Eddy-current resistance of a through-silicon via pair

Problem

Two long parallel vias at pitch p = 50 µm carry opposite currents ±I at f = 100 GHz in silicon of resistivity 10 Ω cm. The relative permittivity is 11.7 (compiled static value, 300 K, Ioffe Institute). I want the resistance per length R′ added by axial currents in the substrate, (a) with the displacement current dropped and (b) with it kept.

Solution

I model the vias as infinite filaments along z, with imposed currents independent of z. The silicon is unbounded and homogeneous, with permeability μ₀, and I assume its conductivity σ and permittivity ε to be independent of frequency. Phasors are rms, with time factor exp(jωt) and ω = 2πf.

No charge accumulates, and the electric field has just an axial component E, which drives the eddy-current density σE. With J the filament current density, the laws of Faraday and Ampère give

∇²E − γ²E = jωμ₀J,  γ² = jωμ₀(σ + jωε).

I choose the root with positive real part: γ = |γ|exp(jθ), θ = π/4 + ½ arctan(ωε/σ). Applied to the modified Bessel function K₀(γr), the operator ∇² − γ² gives −2π times the two-dimensional delta function. The decaying solution is therefore

E = −(jωμ₀I/2π)[K₀(γr₁) − K₀(γr₂)],

where r₁ and r₂ are the distances from the filaments carrying +I and −I.

Each source works against this field. Evaluating E at a small distance a from each filament and adding both contributions, I get the loop impedance per length

Z′ = (jωμ₀/π)[K₀(γa) − K₀(γp)].

The field decays exponentially, so the supplied power per length, |I|² Re Z′, all becomes Joule heat in the silicon. As a → 0, Im K₀(γa) → −θ, which leaves

R′ = (ωμ₀/π)[θ + Im K₀(γp)].  (1)

For |γ|p ≪ 1 I use, with Euler's constant C = 0.5772,

K₀(s) = −ln(s/2) − C + (s²/4)[ln(2/s) + 1 − C] + O(s⁴ ln s).

The first logarithm cancels θ in (1), and the s² term gives

R′ ≈ B(σΛ + ωεθ),  (2)

B = ω²μ₀²p²/4π,  Λ = ln(2/(|γ|p)) + 1 − C.

For ωε ≪ σ, |γ| becomes √2/δ, with skin depth δ = √(2/(ωμ₀σ)). Then, for δ ≫ p,

R′ ≈ (ω²μ₀²σp²/4π)[ln(√2 δ/p) + 1 − C].  (3)

(a) The data give σ = 10 S/m, ωμ₀ = 7.90 × 10⁵ Ω/m, δ = 503 µm and B = 124 Ω². The bracket in (3) is 3.08, so

R′ ≈ 124 Ω² × 10 S/m × 3.08 = 3.82 Ω/mm.

(b) Here ωε = 65.1 S/m, so |γ|p = 0.361, θ = 1.49 rad and Λ = 2.14. Equation (2) gives

R′ ≈ 124 Ω² × (21.4 + 97.3) S/m = 14.7 Ω/mm,

and the unexpanded form (1) gives 14.6 Ω/mm.

The premise ωε ≪ σ behind (3) means f ≪ σ/(2πε) = 15.4 GHz. At 100 GHz the ratio ωε/σ is 6.51, so I keep the displacement current. For this model of axially uniform currents the added resistance is 14.6 Ω/mm, which is 3.8 times the conduction-only value of (a).

Dropping the displacement current, the step from (2) to (3), costs more as the frequency rises, as the plot of R′ against f shows for p = 50 µm, resistivity 10 Ω cm and relative permittivity 11.7. Well below 15.4 GHz, where ωε = σ, all three forms agree. Above that frequency the conduction-only form (3) falls increasingly short of the full result (1), while the expansion (2) stays close to it as long as |γ|p is small.

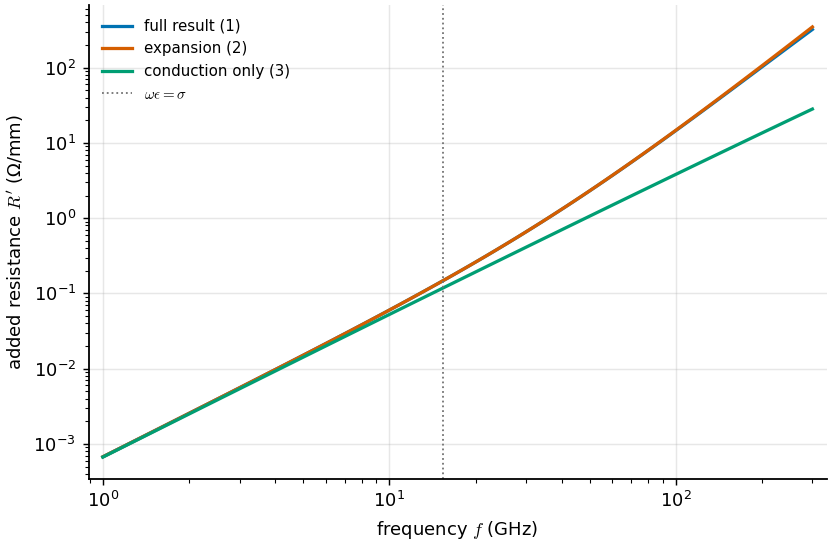

